# Emission rate of a Dicke state

## 1. Premises and conventions

Take $N$ identical two-level emitters at fixed positions $\mathbf r_j$, with lower state $\lvert\downarrow\rangle$, upper state $\lvert\uparrow\rangle$ and transition frequency $\omega_0$. For emitter $j$ define

$$\sigma_j^+=\lvert\uparrow\rangle\langle\downarrow\rvert,\qquad \sigma_j^-=(\sigma_j^+)^\dagger,\qquad \sigma_j^z=\lvert\uparrow\rangle\langle\uparrow\rvert-\lvert\downarrow\rangle\langle\downarrow\rvert .$$

Operators of different emitters commute. The collective operators are

$$J_\pm=\sum_j\sigma_j^\pm,\qquad J_z=\tfrac12\sum_j\sigma_j^z .$$

Units are SI. Frequencies and couplings are angular. Decay rates refer to populations or energies, not to amplitudes.

- **P1, coupling.** The emitters couple linearly to the field, in the dipole and rotating-wave approximations. There is no direct interaction between them, no dephasing and no non-radiative decay.
- **P2, vacuum.** At $t=0$ the field is in its vacuum state and the emitters are in an arbitrary state.
- **P3, short memory (Markov premise).** The field correlation function dies out within a time $\tau_c$. In the frame rotating at $\omega_0$ the emitter operators change little during $\tau_c$. Rates are evaluated at $t\gg\tau_c$.
- **P4, equal coupling.** Each field mode at frequency $\omega_0$ couples to all emitters with the same amplitude and phase.

Label the field modes by $q$, with frequencies $\omega_q$ and $[a_q,a_{q'}^\dagger]=\delta_{qq'}$. Mode sums are cut off far above $\omega_0$. By P1,

$$H=\hbar\omega_0J_z+\sum_q\hbar\omega_q a_q^\dagger a_q+\hbar\sum_{q,j}\left(g_{qj}\,\sigma_j^+a_q+g_{qj}^*\,a_q^\dagger\sigma_j^-\right).\tag{1}$$

The emission rate is defined as the growth rate of the mean photon number:

$$R=\frac{d\langle n_{\rm ph}\rangle}{dt},\qquad n_{\rm ph}=\sum_q a_q^\dagger a_q .$$

Each coupling term in (1) trades one excitation for one photon. Hence $J_z+n_{\rm ph}$ commutes with $H$, and $R=-d\langle J_z\rangle/dt$.

## 2. Emission rate of an arbitrary state

**Step 1: rotating frame.** Subtract the conserved operator $\hbar\omega_0(J_z+n_{\rm ph})$ from $H$. This removes the first term of (1) and replaces $\omega_q$ by $\nu_q=\omega_q-\omega_0$. The operators $n_{\rm ph}$ and $\sigma_j^+\sigma_l^-$ are unchanged by the transformation, since they commute with its generator.

**Step 2: solve for the field.** The Heisenberg equation of a mode is

$$\dot a_q=-i\nu_q a_q-i\sum_l g_{ql}^*\,\sigma_l^- .$$

It is linear in $a_q$ and integrates to

$$a_q(t)=a_q(0)\,e^{-i\nu_qt}-i\sum_l g_{ql}^*\int_0^t d\tau\,e^{-i\nu_q\tau}\,\sigma_l^-(t-\tau).\tag{2}$$

The first term is the free field. The second is the field radiated by the emitters.

**Step 3: count photons.** In $R=2\,\mathrm{Re}\sum_q\langle a_q^\dagger\dot a_q\rangle$ the term containing $\nu_q$ is imaginary and drops out. Replacing the remaining term by its complex conjugate leaves the real part unchanged:

$$R=2\,\mathrm{Re}\sum_{q,j}i\,g_{qj}\,\langle\sigma_j^+(t)\,a_q(t)\rangle .$$

Insert (2). The operator $a_q(0)$ stands on the right and annihilates the initial state, by P2. What remains is

$$R=2\,\mathrm{Re}\sum_{j,l}\int_0^t d\tau\,K_{jl}(\tau)\,\langle\sigma_j^+(t)\,\sigma_l^-(t-\tau)\rangle,\tag{3}$$

where the field correlation function is

$$K_{jl}(\tau)=\sum_q g_{qj}\,g_{ql}^*\,e^{-i\nu_q\tau}.$$

**Step 4: use the short memory.** By P3, replace $\sigma_l^-(t-\tau)$ by $\sigma_l^-(t)$ and extend the integral to infinity. For a continuum of modes the Sokhotski–Plemelj formula, $\int_0^\infty e^{-i\nu\tau}d\tau=\pi\delta(\nu)-i\,\mathcal P(1/\nu)$, gives

$$\int_0^\infty K_{jl}\,d\tau=\tfrac12\Gamma_{jl}-i\Lambda_{jl},$$

$$\Gamma_{jl}=2\pi\sum_q g_{qj}\,g_{ql}^*\,\delta(\nu_q),\qquad \Lambda_{jl}=\mathcal P\sum_q\frac{g_{qj}\,g_{ql}^*}{\nu_q}.\tag{4}$$

Here $\mathcal P$ denotes the principal value. Both matrices are Hermitian, so $\sum_{j,l}\Lambda_{jl}\langle\sigma_j^+\sigma_l^-\rangle$ is real. With its factor $-i$ it contributes nothing to the real part in (3). Therefore

$$R=\sum_{j,l}\Gamma_{jl}\,\langle\sigma_j^+\sigma_l^-\rangle .\tag{5}$$

For one emitter, $R=\Gamma_{11}\langle\sigma_1^+\sigma_1^-\rangle$. Thus $\Gamma\equiv\Gamma_{11}$ is the decay rate of the upper-state population of a single emitter.

**Step 5: use equal coupling.** By P4 every element $\Gamma_{jl}$ equals $\Gamma$. The double sum factorises:

$$R=\Gamma\,\langle J_+J_-\rangle .\tag{6}$$

## 3. Two geometries with equal coupling

### Small sample in a uniform medium

Let the medium be lossless, non-dispersive and non-magnetic, with relative permittivity $\varepsilon_r$. The resonant wavenumber is $k=2\pi/\lambda=\sqrt{\varepsilon_r}\,\omega_0/c$. Give all emitters the same magnetic transition moment $\mu\mathbf u$, where $\mu$ is real and $\mathbf u$ is a unit vector, possibly complex.

In a quantisation volume $V$, half the zero-point energy $\hbar\omega_q/2$ of a mode is magnetic. This fixes its vacuum amplitude $B_q$ through $B_q^2V/2\mu_0=\hbar\omega_q/4$. For a plane wave with magnetic polarisation $\mathbf e_q$,

$$\hbar g_{qj}=-\mu B_q\,(\mathbf u\cdot\mathbf e_q)\,e^{i\mathbf k_q\cdot\mathbf r_j},\qquad B_q=\sqrt{\frac{\mu_0\hbar\omega_q}{2V}} .$$

Let $\mathbf s$ be the direction of propagation. The two polarisations sum to $\sum\lvert\mathbf u\cdot\mathbf e_q\rvert^2=1-\lvert\mathbf u\cdot\mathbf s\rvert^2$, whose integral over the solid angle is $8\pi/3$. At $\omega_0$ the number of modes per polarisation is $Vk^3\,d\omega\,d\Omega/[(2\pi)^3\omega_0]$. Then (4) becomes $\Gamma_{jl}=\Gamma_0F(\mathbf r_j-\mathbf r_l)$, with

$$\Gamma_0=\frac{\mu_0k^3\mu^2}{3\pi\hbar},\qquad F(\mathbf r)=\frac{3}{8\pi}\int d\Omega\,\left(1-\lvert\mathbf u\cdot\mathbf s\rvert^2\right)\cos(k\,\mathbf s\cdot\mathbf r).\tag{7}$$

The sine part of the exponential vanishes because the weight is even in $\mathbf s$. The normalisation gives $F(0)=1$. For an electric dipole $d$ in vacuum, the field amplitude $\sqrt{\hbar\omega_q/2\varepsilon_0V}$ leads to (7) with $\mu_0\mu^2$ replaced by $d^2/\varepsilon_0$.

To bound $1-F$, use $0\le1-\cos y\le y^2/2$ and the averages over the sphere

$$\overline{s_as_b}=\tfrac13\delta_{ab},\qquad \overline{s_as_bs_cs_d}=\tfrac1{15}\left(\delta_{ab}\delta_{cd}+\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc}\right).$$

With the normalised weight of (7), the mean of $(\mathbf s\cdot\hat{\mathbf r})^2$ is $(2-\lvert\mathbf u\cdot\hat{\mathbf r}\rvert^2)/5$, which is at most $2/5$. If $L$ is the largest distance between two emitters,

$$0\le1-F(\mathbf r_j-\mathbf r_l)\le\frac{(kL)^2}{5}.\tag{8}$$

For $j\ne l$, $\langle\sigma_j^+\sigma_l^-\rangle$ is an off-diagonal element of a density matrix, so its modulus is at most $1/2$. Hence (5) and (6), with $\Gamma=\Gamma_0$, differ by at most $\Gamma_0N(N-1)(kL)^2/10$. Equation (6) holds for every state in the limit $kL\to0$ at fixed $N$. The small-sample condition is thus that every linear dimension be much smaller than $\lambda/2\pi$.

### One mode of a lossy resonator

Let the emitters couple to a single resonator mode $a$ of frequency $\omega_c$ and energy decay rate $\kappa$. Assume parallel transition moments and the same mode field at all emitters. The interaction is then $\hbar g\,(J_+a+a^\dagger J_-)$, with $g$ chosen real.

Model the loss by expanding $a=\sum_q\alpha_qa_q$ in the modes of resonator and surroundings together. Take the weight to be a normalised Lorentzian on the whole frequency axis:

$$\sum_q\lvert\alpha_q\rvert^2\delta(\omega-\omega_q)=\frac{\kappa/2\pi}{(\omega-\omega_c)^2+\kappa^2/4}.$$

Now $g_{qj}=g\alpha_q$ for every $j$, so P4 holds. With $\Delta=\omega_c-\omega_0$, the Fourier transform of the Lorentzian gives

$$K_{jl}(\tau)=g^2e^{-i\Delta\tau-\kappa\tau/2}\qquad(\tau\ge0).$$

The memory time is $\tau_c=2/\kappa$. The single-emitter rate is $2\,\mathrm{Re}\int_0^\infty K_{jl}\,d\tau$:

$$\Gamma=\frac{g^2\kappa}{\Delta^2+\kappa^2/4},\qquad \Gamma=\frac{4g^2}{\kappa}\quad\text{at }\Delta=0 .\tag{9}$$

## 4. Dicke states

The single-emitter relations $[\sigma_j^+,\sigma_j^-]=\sigma_j^z$ and $[\sigma_j^z,\sigma_j^\pm]=\pm2\sigma_j^\pm$, summed over $j$, give

$$[J_+,J_-]=2J_z,\qquad [J_z,J_\pm]=\pm J_\pm .$$

This is the angular-momentum algebra, with $J_\pm=J_x\pm iJ_y$. By its representation theory, $\mathbf J^2=J_x^2+J_y^2+J_z^2$ and $J_z$ have common eigenstates, the **Dicke states**:

$$\mathbf J^2\lvert J,M\rangle=J(J+1)\lvert J,M\rangle,\qquad J_z\lvert J,M\rangle=M\lvert J,M\rangle,$$

with $M=-J,-J+1,\dots,J$. By the definition of $J_z$, such a state holds $n=N/2+M$ excitations.

To find the allowed $J$, count states. There are $\binom{N}{N/2+M}$ product states with a given $M$. Each multiplet with $J\ge\lvert M\rvert$ supplies one state with that $M$. The number of multiplets with a given $J$ is therefore the difference of the counts at $M=J$ and $M=J+1$:

$$d_J=\binom{N}{N/2+J}-\binom{N}{N/2+J+1}.$$

So $J$ runs from $N/2$ in unit steps down to $0$ for even $N$, or to $1/2$ for odd $N$. The collective operators act alike on all multiplets of equal $J$, and the label that distinguishes these is suppressed.

The multiplet $J=N/2$ occurs once. It contains $\lvert\uparrow\uparrow\cdots\uparrow\rangle$, and its other members follow by applying $J_-$. Since $J_-$ commutes with permutations of the emitters, all these states are fully symmetric.

## 5. The rate

Expand the operator in (6), using $[J_x,J_y]=iJ_z$:

$$J_+J_-=J_x^2+J_y^2-i[J_x,J_y]=\mathbf J^2-J_z^2+J_z .$$

It is diagonal in the Dicke basis, with eigenvalue

$$J(J+1)-M(M-1)=(J+M)(J-M+1).$$

Under P1–P4, the state $\lvert J,M\rangle$ therefore emits photons at the rate

$$\boxed{R_{J,M}=\Gamma\,(J+M)(J-M+1)}\tag{10}$$

For any other state, pure or mixed, $R$ is the average of (10) over the populations of the Dicke states. The eigenvalue is also the squared norm of $J_-\lvert J,M\rangle$. With phases chosen to make the coefficient non-negative,

$$J_-\lvert J,M\rangle=\sqrt{(J+M)(J-M+1)}\;\lvert J,M-1\rangle .\tag{11}$$

An emission lowers $M$ by one and preserves $J$. Substitution in (10) gives four special cases.

| State | $J$ | $M$ | Rate |
|---|---|---|---|
| Full inversion | $N/2$ | $N/2$ | $N\Gamma$ |
| Symmetric, half excited (even $N$) | $N/2$ | $0$ | $\frac N2\left(\frac N2+1\right)\Gamma$ |
| Symmetric, one excitation | $N/2$ | $1-N/2$ | $N\Gamma$ |
| Bottom of a multiplet | any | $-J$ | $0$ |

Completing the square gives

$$R_{J,M}=\Gamma\left[\left(J+\tfrac12\right)^2-\left(M-\tfrac12\right)^2\right].$$

The largest rate belongs to $J=N/2$, at $M=0$ and $M=1$ for even $N$ and at $M=1/2$ for odd $N$. It grows as $N^2\Gamma/4$ for large $N$.

A state with $M=-J$ and $J<N/2$ is dark although it holds $N/2-J$ excitations. For $N=2$, the combinations $(\lvert\uparrow\downarrow\rangle\pm\lvert\downarrow\uparrow\rangle)/\sqrt2$ are $\lvert1,0\rangle$ and $\lvert0,0\rangle$. Each holds one excitation, and their rates are $2\Gamma$ and $0$.

## 6. Origin of the enhancement

Define independent emitters by $\Gamma_{jl}=\Gamma\delta_{jl}$. By (5) they emit at the rate $n\Gamma$. The diagonal terms of (6) give this same amount, and the remainder is interference:

$$\frac{R_{J,M}}{\Gamma}-n=\sum_{j\ne l}\langle\sigma_j^+\sigma_l^-\rangle=J(J+1)-M^2-\frac N2 .\tag{12}$$

A state is called superradiant when (12) is positive and subradiant when it is negative. At full inversion (12) vanishes. In every Dicke state $\langle J_-\rangle=0$, by (11) and orthogonality. The change of rate therefore comes from pair correlations, with no mean dipole present.

Compared with independent emitters, whose rate is the straight line $R=n\Gamma$ in the figure, the Dicke states of $N$ = 20 emitters can radiate faster or more slowly, as the rate (10) of three multiplets shows; only integer $n$ with $\lvert n-N/2\rvert\le J$ correspond to states. The symmetric multiplet, $J=N/2$, meets the line at $n=0$ and $n=N$ and is superradiant everywhere between. A smaller $J$ lowers the curve, and the multiplet with $J$ = 2 is subradiant throughout.

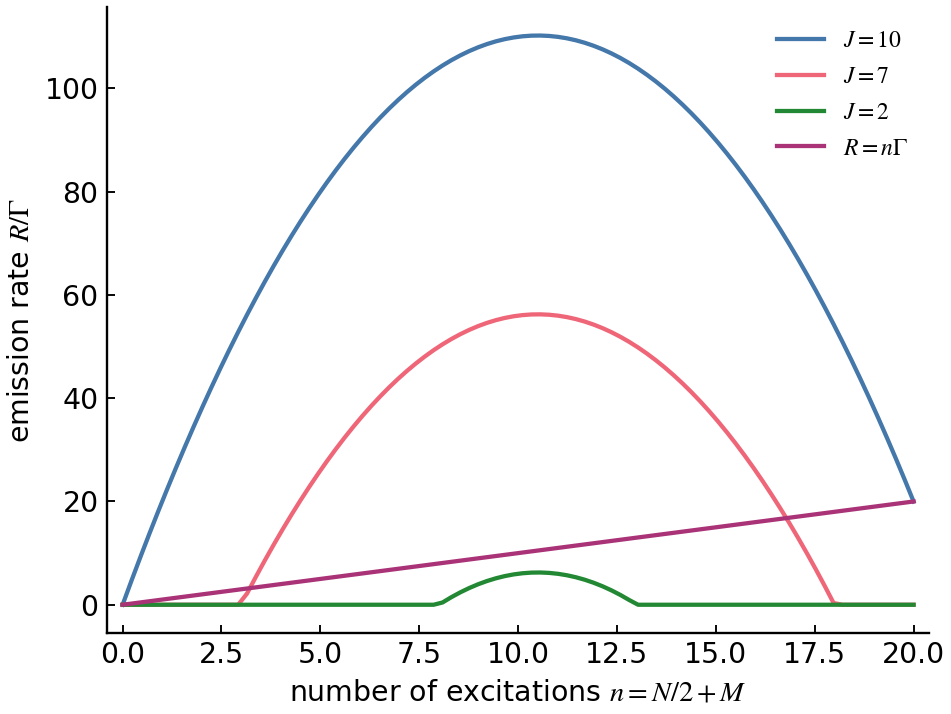

For $J=N/2$ the rate also follows by counting. Write $\lvert n\rangle$ for the symmetric state with $n$ excitations. It is the sum of all $\binom Nn$ product states with $n$ excitations, each with amplitude $\binom Nn^{-1/2}$. Under $J_-$, each product state with $n-1$ excitations is reached from $N-n+1$ parents, and their amplitudes add. Thus

$$\lVert J_-\lvert n\rangle\rVert^2=(N-n+1)^2\,\frac{\binom{N}{n-1}}{\binom Nn}=n(N-n+1).$$

The rate $R_n=\Gamma n(N-n+1)$ agrees with (10), since $J+M=n$ and $J-M=N-n$.

By symmetry, the $N(N-1)$ ordered pairs share the sum (12) equally:

$$\langle\sigma_j^+\sigma_l^-\rangle=\frac{n(N-n)}{N(N-1)}\ge0\qquad(j\ne l).$$

Insert this in (5) and use (8). For a symmetric state in a sample of finite size in the uniform medium, the rate $R$ obeys

$$\left[1-\frac{(kL)^2}{5}\right]R_n\le R\le R_n .\tag{13}$$

This bound on the relative error is independent of $N$.

## 7. Time evolution in the resonator

Take the lossy resonator of Section 3 with $\Delta=0$.

### Equation of motion

Multiply (2) by $\alpha_q$, sum over $q$ and apply P3:

$$a(t)=a_{\rm free}(t)-ig\int_0^t d\tau\,e^{-\kappa\tau/2}J_-(t-\tau)\simeq a_{\rm free}(t)-\frac{2ig}{\kappa}J_-(t).$$

An emitter operator $O$ obeys $\dot O=ig\,([J_+,O]\,a+a^\dagger[J_-,O])$. In this ordering the free field drops out of the expectation value, by P2. With $\Gamma=4g^2/\kappa$,

$$\frac{d\langle O\rangle}{dt}=\Gamma\left\langle J_+OJ_--\tfrac12\left(J_+J_-O+OJ_+J_-\right)\right\rangle .\tag{14}$$

For $O=\mathbf J^2$, which commutes with $J_\pm$, the right side vanishes. The emitters keep their value of $J$.

### Range of the Markov premise

Set $O=J_-$ and then $O=J_+J_-$ in (14). In the second case use (11) and $R_{J,M-1}-R_{J,M}=2\Gamma(M-1)$:

$$\frac{d\langle J_-\rangle}{dt}=\Gamma\langle J_zJ_-\rangle,\qquad \frac{dR}{dt}=2\Gamma^2\langle(J_z-1)J_+J_-\rangle .$$

The eigenvalues of $\Gamma J_z$ are at most $N\Gamma/2$ in modulus, which sets the fastest rate of change of the dipole. Every Dicke state with a non-zero rate has $\lvert M-1\rvert\le N/2$, so $\lvert dR/dt\rvert\le N\Gamma R$. Both quantities change little during $\tau_c=2/\kappa$, as P3 requires, if

$$x\equiv\frac{N\Gamma}{\kappa}=\frac{4Ng^2}{\kappa^2}\ll1 .\tag{15}$$

For one excitation the correction can be found without P3. Let $b$ be the amplitude of the symmetric one-excitation state with no photon. Let $b_q$ be the amplitude for all emitters down and one photon in mode $q$. By (11) the matrix element of $J_-$ between the two emitter states is $\sqrt N$, so

$$\dot b=-ig\sqrt N\sum_q\alpha_qb_q,\qquad \dot b_q=-i\nu_qb_q-ig\sqrt N\,\alpha_q^*\,b .$$

Eliminate $b_q$, with $b_q(0)=0$, and differentiate once:

$$\dot b=-Ng^2\int_0^t dt'\,e^{-\kappa(t-t')/2}\,b(t'),\qquad \ddot b+\frac\kappa2\,\dot b+Ng^2b=0 .$$

For $x<1/4$ both characteristic roots are real and negative. The slower one makes $\lvert b\rvert^2$ decay at the rate

$$\gamma_1=\frac\kappa2\left(1-\sqrt{1-4x}\right)=N\Gamma\left[1+x+O(x^2)\right].\tag{16}$$

This tends to the value $N\Gamma$ of (10) as $x\to0$.

### Duration of the cascade

Start from full inversion. Put $O=\lvert n\rangle\langle n\rvert$ in (14) and use (11). The populations $p_n$ of the symmetric states obey

$$\dot p_n=R_{n+1}\,p_{n+1}-R_n\,p_n,\qquad R_{N+1}=0 .$$

The mean time spent in state $n\ge1$ is $T_n=\int_0^\infty p_n\,dt$. Integrate the equations with $p_n(0)=\delta_{nN}$ and $p_n(\infty)=0$. This gives $R_NT_N=1$ and $R_nT_n=R_{n+1}T_{n+1}$, hence $T_n=1/R_n$. The partial fractions

$$\frac{1}{n(N-n+1)}=\frac1{N+1}\left(\frac1n+\frac1{N-n+1}\right)$$

then give the mean time to emit all $N$ photons:

$$T=\sum_{n=1}^N\frac1{R_n}=\frac{2h_N}{(N+1)\Gamma},\qquad h_N=\sum_{n=1}^N\frac1n .\tag{17}$$

Independent emitters, with rates $n\Gamma$, need the mean time $h_N/\Gamma$. The collective cascade is shorter by the factor $(N+1)/2$.

## 8. Illustration: NV centre spins in a resonator

**Model.** Represent each nitrogen-vacancy (NV) centre in diamond by a spin $S=1$ with magnetic moment $-g_s\mu_B\mathbf S$. Assume a common quantisation axis $z$, with $m_s=0$ as the lower level and $m_s=+1$ as the upper level. The level $m_s=-1$ is left out of the model. The transition is tuned to a resonator at $\omega_c/2\pi$ = 3 GHz, whose magnetic field lies along $x$ and is uniform over the spins. P1 and P2 are assumed, and the resonator is the sole decay channel.

The assumed parameters are:

- spin g-factor $g_s$ = 2;
- quality factor $Q=\omega_c/\kappa$ = 1000;
- magnetic mode volume $V_m$ = 10 mm³, defined by the vacuum amplitude at the spins, $B_{\rm vac}^2=\mu_0\hbar\omega_c/2V_m$;
- $N$ = 10¹² spins in a cube of side 0.2 mm.

The results below belong to this model.

**One spin.** For spin 1, $\lvert\langle+1\rvert S_x\lvert0\rangle\rvert=\lvert\langle+1\rvert S_y\lvert0\rangle\rvert=1/\sqrt2$, and $S_z$ has no element between the two levels. Hence $\mu=g_s\mu_B$ and

$$g=\frac{g_s\mu_BB_{\rm vac}}{\sqrt2\,\hbar},\qquad \Gamma=\frac{4g^2}{\kappa}=\frac{\mu_0(g_s\mu_B)^2Q}{\hbar V_m}.$$

The values are $B_{\rm vac}$ = 1.12 × 10⁻¹¹ T, $g/2\pi$ = 0.221 Hz and $\kappa/2\pi$ = 3 MHz. They give $\Gamma$ = 4.10 × 10⁻⁷ s⁻¹, a single-spin lifetime of 2.44 × 10⁶ s.

**Comparison with unbounded diamond.** Take $\varepsilon_r$ = 5.7, the compiled static value at 300 K (Ioffe Institute), and assume that it applies at $\omega_0$ in the model. The wavelength in the medium is $\lambda$ = 41.9 mm. With $L$ the diagonal of the cube, $kL$ = 0.0520. By (13), the same spins in unbounded diamond would obey (10) in their symmetric states to a relative error of at most 5.41 × 10⁻⁴. Their single-spin rate (7) would be $\Gamma_0$ = 1.47 × 10⁻¹² s⁻¹. The resonator multiplies it by

$$\frac{\Gamma}{\Gamma_0}=\frac{3Q\lambda^3}{8\pi^2V_m},$$

which equals 2.79 × 10⁵.

**Markov condition.** The parameter of (15) is $x$ = 0.0217, small compared with one. By (16), the one-excitation decay rate exceeds $N\Gamma$ by 2.3 %.

**Collective rates.** Equation (10) gives the following values in the resonator.

| State | Photons per second | Power $\hbar\omega_0R$ in W |
|---|---|---|
| $J=M=N/2$ | 4.10 × 10⁵ | 8.15 × 10⁻¹⁹ |
| $J=N/2$, $M=0$ | 1.02 × 10¹⁷ | 2.04 × 10⁻⁷ |
| $J=N/2$, $M=1-N/2$ | 4.10 × 10⁵ | 8.15 × 10⁻¹⁹ |
| $M=-J$ | 0 | 0 |

The half-excited symmetric state emits $N/2+1$ = 5.0 × 10¹¹ times as fast as independent spins with the same number of excitations. For large $N$ the harmonic sum is $h_N\simeq\ln N+\gamma_E$, where $\gamma_E$ is Euler's constant. By (17), with $h_N$ = 28.2, the fully inverted ensemble emits all its photons in a mean time $T$ = 0.138 ms, against 6.88 × 10⁷ s for independent spins.